Equivalent epitaxial orientations: graphene on Ge(110)

Lecturer: Take a substrate surface with point group G and lay a two-dimensional film on it at a definite orientation. Let H be the subgroup of G whose operations also leave the oriented film lattice unchanged. The number of symmetry-equivalent orientations is N = |G|/|H|, where bars denote the order of a group. A lateral shift of the film does not count as a new orientation.

Student: Why divide? Each operation of G turns the film, so I would count |G| domains.

Lecturer: Two operations g and g′ give the same orientation exactly when g⁻¹g′ leaves the first orientation unchanged, so when g⁻¹g′ lies in H. The operations of G therefore fall into sets of |H| members, one set per orientation. Each operation returns the substrate to itself, up to a lateral shift, so all N orientations have the same energy.

Student: What is G for Ge(110)? Diamond has screw axes and glides, and I don't trust them at a surface.

Lecturer: Take the ideal, unreconstructed surface and cube axes x, y, z with edge a. Four point operations keep the normal [110]: the identity, the reflection x↔y, the half-turn (x, y, z)→(y, x, −z) and the reflection z→−z. The first two map the crystal onto itself about an atom. The last two do so after a shift a(−1/4, 1/4, −1/4). Its x and y components cancel along [110], so the shift lies in the surface. All four survive: G is C₂ᵥ, of order 4, with mirror lines along [001] and [1-10].

Student: And graphene has C₆ᵥ, of order 12. Shouldn't the larger group give more domains?

Lecturer: It enlarges H. If a film mirror line lies along [1-10], another lies along [001], so H has order 4 and N = 1. At any other angle the half-turn survives but the mirrors don't, so H has order 2 and N = 2: the angles θ and −θ.

Student: How does that scale with the symmetry orders?

Lecturer: Let the surface have an m-fold axis and m mirror lines, the film an n-fold axis and n mirror lines. Their common rotations number d = gcd(m, n). Shared mirrors double |H|, so

N = m/d with a shared mirror line,
and twice this value without one.

If m divides n, N takes its smallest values, 1 and 2. If m and n have no common factor, it is m or twice m. Graphene on Ge(110) has m = 2, n = 6. A film with n = 3 on the same surface has N = 2 or 4.

Student: Those are integers. Where can a limit or a crossover come from?

Lecturer: From the angle that the energy selects. Measure θ from a setting with shared mirrors and write φ = 6θ. The film's sixfold axis gives the energy period 2π in φ, and the surface mirrors make it even. Minimise over lateral position, and keep two harmonics for an island of area A:

E = A(−u cos φ + v cos 2φ).

This is a model. Moving the origin of θ by π/6 changes the sign of u, so we may choose u > 0.

Student: You have introduced u, v, A and a temperature T. Must I scan all four?

Lecturer: No. Energy comparisons involve uA, vA and kT, with k the Boltzmann constant. They leave two dimensionless groups: r = v/u and g = uA/kT. The first fixes the minimum; the two together fix the thermal spread about it.

Student: Then start with r. Does its size change N?

Lecturer: Put c = cos φ. Then E/(uA) = −c + r(2c² − 1), with c between −1 and 1. For r ≤ 0 the lowest value lies at an end of the interval, and the end c = 1 is lower. For r > 0 the parabola has its vertex at c = 1/(4r). That gives

r ≤ 1/4: φ = 0, N = 1;
r > 1/4: cos φ₀ = 1/(4r), N = 2.

The crossover is v = u/4.

Student: So N jumps. Do two widely separated domains appear at once?

Lecturer: The angle grows continuously. Set 4r = 1 + δ with small positive δ. Expanding cos φ₀ = 1/(1 + δ) gives

φ₀ = √(2δ) (1 − 5δ/12 + …).

For large r the expansion is φ₀ = π/2 − 1/(4r) + …, so θ₀ tends to π/12.

How does the single orientation become two as r increases? The plot shows the lowest-energy angles ±θ₀ = ±φ₀/6 against r for u > 0, at any fixed island area A. They coincide at θ = 0 up to r = 1/4, then separate steeply but without a jump, and level off towards ±15°.

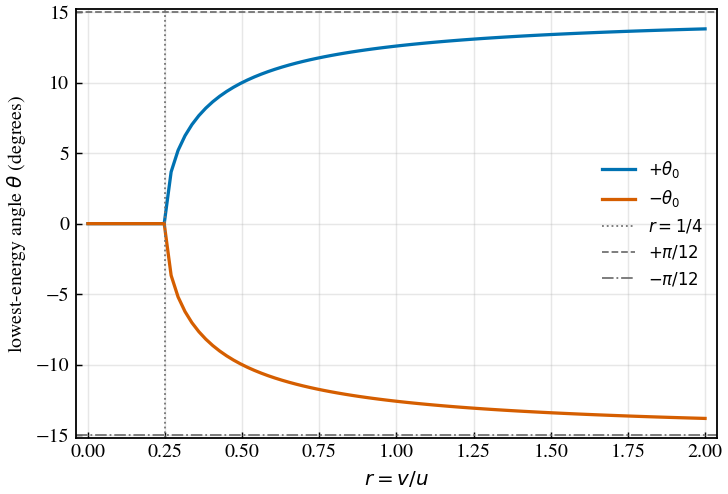

Student: Let me attack from the other side. Put u = 0 and v < 0. Then φ = 0 and φ = π have the same energy, yet you say N = 1.

Lecturer: Both settings share the surface mirrors, and no operation of G carries one into the other. They are two orbits with N = 1 each, made equal in energy by the value of u. For u > 0 their energies differ by twice uA. The quotient |G|/|H| counts one orbit; it equals the number of lowest-energy orientations if no second orbit has that energy.

Student: Now temperature. Does a small island know about any of this?

Lecturer: Consider islands of one area A that rotate freely and are in thermal equilibrium. Their weight is exp(g cos φ − gr cos 2φ). Expanding it for small g and gr gives

⟨cos φ⟩ = (g/2)(1 − gr/2 + …).

The distribution becomes uniform as A→0. For large g and r < 1/4, expand the energy about φ = 0. The quadratic term gives a variance 1/[g(1 − 4r)]. The quartic coefficient (16r − 1)/24, averaged with Gaussian moments, corrects it:

⟨φ²⟩ = 1/[g(1 − 4r)] × {1 − (16r − 1)/[2g(1 − 4r)²] + …}.

Student: That blows up at r = 1/4. Is the spread infinite there?

Lecturer: No, because the quartic term takes over. At r = 1/4 the energy rises as uAφ⁴/8, and the leading variance is

⟨φ²⟩ = √(8/g) Γ(3/4)/Γ(1/4).

The root-mean-square angle therefore falls as A^(−1/4) at threshold and as A^(−1/2) below it. Equating the two leading variances puts the crossover at 1 − 4r = Γ(1/4)/[Γ(3/4)√(8g)].

Student: And above threshold, does a large island finally choose one of the two orientations?

Lecturer: Not through its area, since E(φ₀) = E(−φ₀) for each A. The distribution narrows around both. With c₀ = 1/(4r), the energy is 2ruA(c − c₀)² plus a constant, and the measure dφ contributes 1/√(1 − c²). For large g this gives

⟨cos φ⟩ = c₀{1 + c₀/[g(1 − c₀²)] + …}.

The leading small-island line g/2 meets c₀ at g = 2c₀, which is A = kT/(2v). Below threshold it meets the limit 1 at A = 2kT/u.

Student: When are the two orientations separate populations rather than one broad hump?

Lecturer: Compare φ = 0 with the minima. The barrier is

B = 2vA(1 − u/(4v))².

Near threshold B = uA(δ²/2)(1 − δ + …); for large r it is B = 2vA(1 − 1/(2r) + …). Setting B = kT gives the separation area

A* = kT/[2v(1 − u/(4v))²],

which grows as 2kT/(uδ²) when δ→0.

Student: Give me numbers, or I'll suspect the regimes never meet.

Lecturer: Set T = 1200 K and A = 10000 nm². Assume u = 1 meV/nm² and two alternative values of v: 0.1 and 0.5 meV/nm². The following numbers belong to this model on a surface with group C₂ᵥ; they are not measured energies of graphene on Ge(110). Here kT = 103 meV and g = 96.7.

First case, r = 0.100:
N = 1, θ = 0;
alignment crossover at 207 nm²;
root-mean-square θ = 1.25°, with the quartic correction.

Second case, r = 0.500:
N = 2, θ = ±10°;
alignment crossover at 103 nm²;
separation area A* = 414 nm²;
probability density at θ = 0 relative to a minimum: 3.2 × 10⁻¹¹.

For this g, the change from Gaussian to quartic spread lies at r = 0.223, above the first case's r.

Student: Two domains would leave grain boundaries where they meet. Can't surface steps remove one?

Lecturer: They can change G. Let the steps descend along a direction oblique to both [001] and [1-10]. The half-turn and both reflections are lost, G contains the identity alone, and the former partners are no longer equivalent. The lowest harmonic odd in φ is now allowed. For a step contact of length ℓ, model it as −τℓ sin φ with τ > 0. To first order in τ, the energies at ±φ₀ differ by

Δ = 2τℓ sin φ₀ = 2τℓ√(1 − 1/(4r)²).

Student: Does a nonzero Δ finish the job?

Lecturer: Treat the two minima as states of equal width and put q = Δ/kT. The less favoured fraction is f = 1/(1 + e^q), with limits

small q: f = 1/2 − q/4 + q³/48 + …;
large q: f = e^(−q)(1 − e^(−q) + …).

The crossover q = 1 lies at ℓ* = kT/(2τ sin φ₀). Assume τ = 1 meV/nm and take ℓ = 100 nm in the second case. Then ℓ* = 59.7 nm, Δ = 173 meV and f = 15.8 percent.

Student: So any miscut reduces the count?

Lecturer: Test its symmetry. If straight steps descend along [001], the reflection x↔y survives. It maps φ to −φ, forbids the sin φ term and makes Δ = 0. Now G has order 2, H has order 1 at φ₀, and N is still 2. For a film with n = 3 and a mirror line along [001], the same steps do help: on the flat surface |G|/|H| = 4/2 = 2, and with the steps it is 2/2 = 1.